## How slow must a promoting mode be?

**Student:** The tunnelling element is $D(Q)=D_0e^{-\alpha Q}$, the rate goes as $D^2$, and the gating coordinate $Q$ is a harmonic oscillator of mass $M$ and angular frequency $\omega$. Its thermal distribution is a Gaussian of variance $\langle Q^2\rangle=(\hbar/2M\omega)\coth(\beta\hbar\omega/2)$, with $\beta=1/k_BT$. So the rate gains the factor

$$G_0=\langle e^{-2\alpha Q}\rangle=e^{2\alpha^2\langle Q^2\rangle}=e^{2s\coth x},\qquad s=\frac{\hbar\alpha^2}{2M\omega},\quad x=\frac{\beta\hbar\omega}{2}.\tag{1}$$

Then $\ln G_0$ has the plateau $2s=\alpha^2\hbar/M\omega$ at low temperature and rises as $2\alpha^2k_BT/M\omega^2$ at high temperature. I used the quantum distribution. Why should I also have to assume that the mode is slow?

**Lecturer:** Because you averaged rates that were each computed at a fixed $Q$. That makes $Q$ a parameter, which can neither take up nor supply energy during the transfer. We can find the step by writing the rate without it.

### Where the assumption enters

**Lecturer:** Take two localised states, with the product lower than the reactant by an energy $\varepsilon$. Work to second order in $D$, starting from thermal equilibrium in the reactant state. The promoting mode is symmetric: it has the same frequency and the same equilibrium position, $Q=0$, in both states. The other vibrations form an independent harmonic bath with frequencies $\nu_j$. Their equilibrium positions shift on transfer, with reorganisation energies $S_j\hbar\nu_j$. The golden rule then reads

$$k=\frac{1}{\hbar^2}\int_{-\infty}^{\infty}dt\,e^{i\varepsilon t/\hbar}\,C(t)F(t),\qquad C(t)=\langle D(t)D(0)\rangle,\tag{2}$$

where the overlap function of the displaced oscillators is

$$F(t)=\exp\Big\{-\sum_jS_j\big[\coth x_j\,(1-\cos\nu_jt)+i\sin\nu_jt\big]\Big\},\qquad x_j=\frac{\beta\hbar\nu_j}{2}.$$

I assume a continuum of bath frequencies, such that $F$ is analytic in the strip $-\beta\hbar/2\le\operatorname{Im}t\le0$ and decays along it fast enough for the integral to converge. Define the enhancement $G$ as $k$ divided by the rate with $Q$ clamped at zero, for which $C=D_0^2$. The clamped rate has its own temperature dependence, so the plateau and the linear rise are statements about $\ln G$.

**Student:** I can evaluate $C$. For operators $A$ and $B$ that are linear in the oscillator variables and have zero mean, $\langle e^Ae^B\rangle=\exp(\tfrac12\langle A^2\rangle+\tfrac12\langle B^2\rangle+\langle AB\rangle)$. With $\alpha^2\langle Q(t)Q(0)\rangle=s(\coth x\cos\omega t-i\sin\omega t)$, I get

$$C(t)=D_0^2\exp\big[s\coth x+s(\coth x\cos\omega t-i\sin\omega t)\big].\tag{3}$$

At $t=0$ this is $D_0^2G_0$.

**Lecturer:** And if you replace $C(t)$ by $C(0)$ in Eq. (2), it leaves the integral and gives $G=G_0$. That replacement is the assumption of a slow mode. We now drop it and keep the other premises.

### Letting the mode move

**Student:** I could save the replacement by coupling the bath strongly. Then $F$ dies out long before $\omega t$ reaches one, and the mode has no time to move.

**Lecturer:** On the real axis $F$ is complex, and its contributions cancel in part, so its width does not settle the matter. Take equivalent wells, $\varepsilon=0$, and move the contour to $t=\tau-i\beta\hbar/2$ with real $\tau$. The addition theorems give

$$\coth x\,\cos(\omega\tau-ix)-i\sin(\omega\tau-ix)=\frac{\cos\omega\tau}{\sinh x}.$$

The same identity holds for each bath mode. On the new line $F$ is therefore proportional to a real, positive, even weight,

$$w(\tau)\propto\exp\Big[-\sum_jS_j\,\frac{1-\cos\nu_j\tau}{\sinh x_j}\Big].\tag{4}$$

Normalise it to unit area and write $\langle\cdots\rangle_w$ for averages over it. The constant factors cancel against the clamped rate, leaving

$$G=e^{s\coth x}\Big\langle\exp\frac{s\cos\omega\tau}{\sinh x}\Big\rangle_w.\tag{5}$$

Divide by Eq. (1) and use $\coth x-1/\sinh x=\tanh(x/2)$:

$$\frac{G}{G_0}=e^{-s\tanh(x/2)}\,\Big\langle\exp\Big[-s\,\frac{1-\cos\omega\tau}{\sinh x}\Big]\Big\rangle_w.\tag{6}$$

**Student:** My strongly coupled bath makes $w$ narrow and sends the second factor to one. But the first factor does not contain the bath at all.

**Lecturer:** So no choice of bath removes it. It comes from the imaginary time $\beta\hbar/2$, which temperature fixes. In your limit the enhancement becomes $\exp[s\coth(\beta\hbar\omega/4)]$, because $2\coth x-\tanh(x/2)=\coth(x/2)$. Moreover, the second factor cannot exceed one. For equivalent wells the frozen average overestimates the rate at every temperature.

### The first correction

**Student:** What do we expand in? If I lower $\omega$ at fixed mass, the distribution of $Q$ spreads without limit.

**Lecturer:** Raise $M$ at fixed force constant $M\omega^2$ and fixed temperature. The classical exponent $a=2\alpha^2k_BT/M\omega^2=2s/x$ then stays constant, while $s$ and $x$ both shrink in proportion to $\omega$. Assume that $w$ has finite moments. In Eq. (6) put $\tanh(x/2)\simeq x/2$, $\sinh x\simeq x$ and $1-\cos\omega\tau\simeq\omega^2\tau^2/2$. At fixed $a$ the expression is even in $x$, so

$$\ln\frac{G}{G_0}=\delta_1+O(x^4),\qquad \delta_1=-\beta E_\alpha\Big[\frac14+\frac{\langle\tau^2\rangle_w}{(\beta\hbar)^2}\Big],\tag{7}$$

where

$$E_\alpha=s\hbar\omega=\frac{\hbar^2\alpha^2}{2M},\qquad \beta E_\alpha=2sx=ax^2.$$

**Student:** The frequency has dropped out of $E_\alpha$. What energy is that?

**Lecturer:** Equation (3) gives $i\hbar\,\dot C(0)/C(0)=E_\alpha$. This is the first moment of the spectrum of $C$: the mean energy that the operator $e^{-\alpha Q}$ puts into the mode, with transitions weighted by their squared matrix elements. Freezing $Q$ sets that energy to zero.

**Student:** A first term does not tell me that the rest is smaller.

**Lecturer:** Here it bounds the whole correction. Apply Jensen's inequality, $\langle e^{-Y}\rangle\ge e^{-\langle Y\rangle}$, to Eq. (6). Then use $1-\cos y\le y^2/2$, $\sinh x\ge x$ and $\tanh(x/2)\le x/2$. Each step lowers the result, and together they produce $\delta_1$. Hence, at any $x$,

$$\delta_1\le\ln\frac{G}{G_0}\le-s\tanh\frac{x}{2}.\tag{8}$$

**Student:** I still need $\langle\tau^2\rangle_w$, and for that I need a bath.

**Lecturer:** Assume an Ohmic one, $\sum_jS_j\,\delta(\nu-\nu_j)=K\,(2/\nu)\,e^{-\nu/\nu_c}$, with dimensionless coupling $K$. Take the limit in which the cutoff $\nu_c$ is far above both $\omega$ and $k_BT/\hbar$. The exponent in Eq. (4) follows from

$$\int_0^\infty\frac{1-\cos\nu\tau}{\nu\sinh(\beta\hbar\nu/2)}\,d\nu=\ln\cosh\frac{\pi\tau}{\beta\hbar},$$

so $w\propto[\operatorname{sech}^{2}(\pi\tau/\beta\hbar)]^{K}$. Its Fourier transform is a beta-function integral:

$$\langle\cos\Omega\tau\rangle_w=\frac{|\Gamma(K+i\beta\hbar\Omega/2\pi)|^2}{\Gamma(K)^2}.\tag{9}$$

The term in $\Omega^2$ gives $\langle\tau^2\rangle_w=(\beta\hbar)^2\psi'(K)/2\pi^2$, where $\psi'$ is the trigamma function. Therefore

$$\delta_1=-\beta E_\alpha\Big[\frac14+\frac{\psi'(K)}{2\pi^2}\Big].\tag{10}$$

The bracket is $1/3$ for $K=1$, since $\psi'(1)=\pi^2/6$, and it falls to $1/4$ as $K\to\infty$. Because $\delta_1$ vanishes as $1/T$, Eq. (8) proves that your linear rise at high temperature survives.

**Student:** And the hyperbolic cotangent still improves on the classical exponent?

**Lecturer:** Expand it: $\ln G_0=ax\coth x=a+\beta E_\alpha/3+O(x^4)$. Its first quantum term is of the same order as the term you dropped. Adding the two gives

$$\ln G=a+\beta E_\alpha\Big[\frac1{12}-\frac{\psi'(K)}{2\pi^2}\Big]+O(x^4).$$

For $K=1$ they cancel at this order. Keeping the quantum width of $Q$ while freezing its motion is thus not a consistent expansion for equivalent wells.

### The size in a model benzoic acid dimer

**Student:** How much does this matter for the O–O stretch of a benzoic acid dimer in a crystal?

**Lecturer:** We need a model. Let the two states be the two arrangements of the pair of bridging protons, assumed equivalent. Represent the stretch by two rigid monomers, each of mass 122.12 amu, moving against each other. Then $Q$ is the change in both O–O distances, and $M$ is the reduced mass, 61.1 amu. Assume $\hbar\omega$ = 15 meV and $\alpha$ = 20 Å$^{-1}$, and represent the crystal by the Ohmic bath with an assumed $K$ = 1. The numbers that follow belong to this model. It has $s$ = 0.913 and $E_\alpha$ = 13.7 meV, or $E_\alpha/k_B$ = 159 K.

**Student:** Then $\beta E_\alpha$ is already 0.53 at 300 K. I want to see the full result beside the first correction.

**Lecturer:** Insert $e^{z\cos\theta}=I_0(z)+2\sum_{n\ge1}I_n(z)\cos n\theta$ into Eq. (5), with $I_n$ the modified Bessel functions. For $K=1$, Eq. (9) reduces to $\langle\cos n\omega\tau\rangle_w=nx/\sinh nx$, so

$$G=e^{s\coth x}\Big[I_0(z)+2\sum_{n=1}^{\infty}I_n(z)\,\frac{nx}{\sinh nx}\Big],\qquad z=\frac{s}{\sinh x}.\tag{11}$$

The $n$th term collects the transfers in which the mode gains or loses $n$ quanta. Equations (1), (10) and (11) give:

| $T$ (K) | $x$ | Frozen, $G_0$ | Full, $G$ | $G/G_0$ | First correction, $e^{\delta_1}$ |
|---|---|---|---|---|---|
| 300 | 0.290 | 644 | 543 | 0.842 | 0.838 |
| 200 | 0.435 | 86.2 | 66.9 | 0.776 | 0.767 |
| 100 | 0.870 | 13.5 | 8.44 | 0.625 | 0.589 |
| 50 | 1.74 | 6.97 | 3.29 | 0.471 | 0.347 |
| 20 | 4.35 | 6.21 | 2.50 | 0.402 | 0.0708 |

At 300 K the first correction is $\delta_1$ = −0.177, against the full $\ln(G/G_0)$ = −0.172. The rate lies 16% below the frozen estimate, although the exponent $\ln G_0$ = 6.47 changes by just 2.7%. At 100 K the rate lies 37% below it.

**Student:** Those percentages could be artefacts of your Ohmic bath.

**Lecturer:** The upper bound in Eq. (8) contains no bath parameter. With the same $s$ and $\omega$, any bath that meets our premises lowers the rate by at least 12% at 300 K and by at least 31% at 100 K. That is more than half of the reduction in both cases.

### What becomes of the plateau

**Student:** In the last row the first correction is far too strong, and the full ratio is levelling off. Is there still a plateau?

**Lecturer:** Put $-1\le\cos\omega\tau\le1$ into Eq. (5):

$$s\tanh\frac{x}{2}\le\ln G\le s\coth\frac{x}{2}.\tag{12}$$

Both bounds tend to $s$ as $T\to0$. So there is a plateau, independent of the bath, at $\ln G=s=\alpha^2\hbar/2M\omega$, which is half the value in Eq. (1). In the model it is $G$ = 2.49 in place of 6.21, and the value at 20 K is within one per cent of it. Since the overestimate is larger at the cold end, the frozen average understates the growth of $G$ between 20 K and 300 K by a factor of 2.09.

The plot below shows $\ln G$ against temperature for our model, with $s$ = 0.913, $\hbar\omega$ = 15 meV and $K$ = 1, together with the frozen estimate and the two bounds of Eq. (12). At the warm end the full result runs just below the frozen one. On cooling, the bounds close in and force it onto the plateau $s$, while the frozen estimate levels off at $2s$.

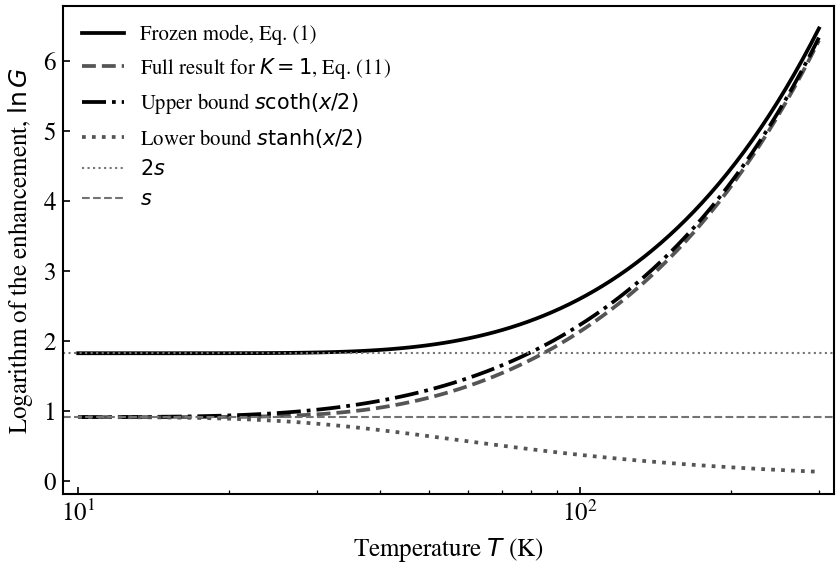

**Student:** But the zero-point distribution does give $\langle D^2\rangle=D_0^2e^{2s}$. Where has the other factor $e^s$ gone?

**Lecturer:** At $T=0$, Eq. (3) becomes

$$C(t)=D_0^2\,e^{s}\sum_{n=0}^\infty\frac{s^n}{n!}\,e^{-in\omega t}.$$

The term $n=0$ is $\langle D\rangle^2=D_0^2e^s$ and describes transfer that leaves the mode in its ground state. The other terms leave $n$ quanta behind. Your average counts all of them, but with equivalent wells and a cold bath there is no energy to create those quanta.

**Student:** Then suppose the crystal makes the wells inequivalent. The downhill transfer could pay for them.

**Lecturer:** It can, and Eq. (2) says how much. At $T=0$ the bath with $K=1$ has $F(t)=(1+i\nu_ct)^{-2}$. Its Fourier transform is proportional to $Ee^{-E/\hbar\nu_c}$ when the bath receives an energy $E>0$, and it vanishes for $E<0$. In channel $n$ the bath receives $\varepsilon-n\hbar\omega$. For $0<\varepsilon\ll\hbar\nu_c$, division by the clamped rate gives

$$G=e^s\sum_{0\le n<\varepsilon/\hbar\omega}\frac{s^n}{n!}\Big(1-\frac{n\hbar\omega}{\varepsilon}\Big).\tag{13}$$

For $\varepsilon\le\hbar\omega$ a single term remains, and the plateau stays at $e^s$. When $\varepsilon$ is far above both $\hbar\omega$ and $E_\alpha$, the sum can be extended to infinity, which gives $G/G_0\simeq1-E_\alpha/\varepsilon$. For an assumed bias of 100 meV, Eq. (13) gives $G/G_0$ = 0.863 and this limiting form gives 0.863.

**Student:** So for the Ohmic bath with $K=1$, I should compare $E_\alpha$ with $k_BT$ for equivalent wells, and with $\varepsilon$ for a downhill transfer at zero temperature.

**Lecturer:** For that bath, yes. With equivalent wells, Eq. (1) errs in the logarithm by at most $E_\alpha/3k_BT$. At zero temperature its plateau $e^{2s}$ is recovered for $K=1$ and $\hbar\omega,\,E_\alpha\ll\varepsilon\ll\hbar\nu_c$, with a relative correction $-E_\alpha/\varepsilon$ in the limit of large cutoff. If the bias is smaller than one quantum of the mode, the plateau is $e^s$.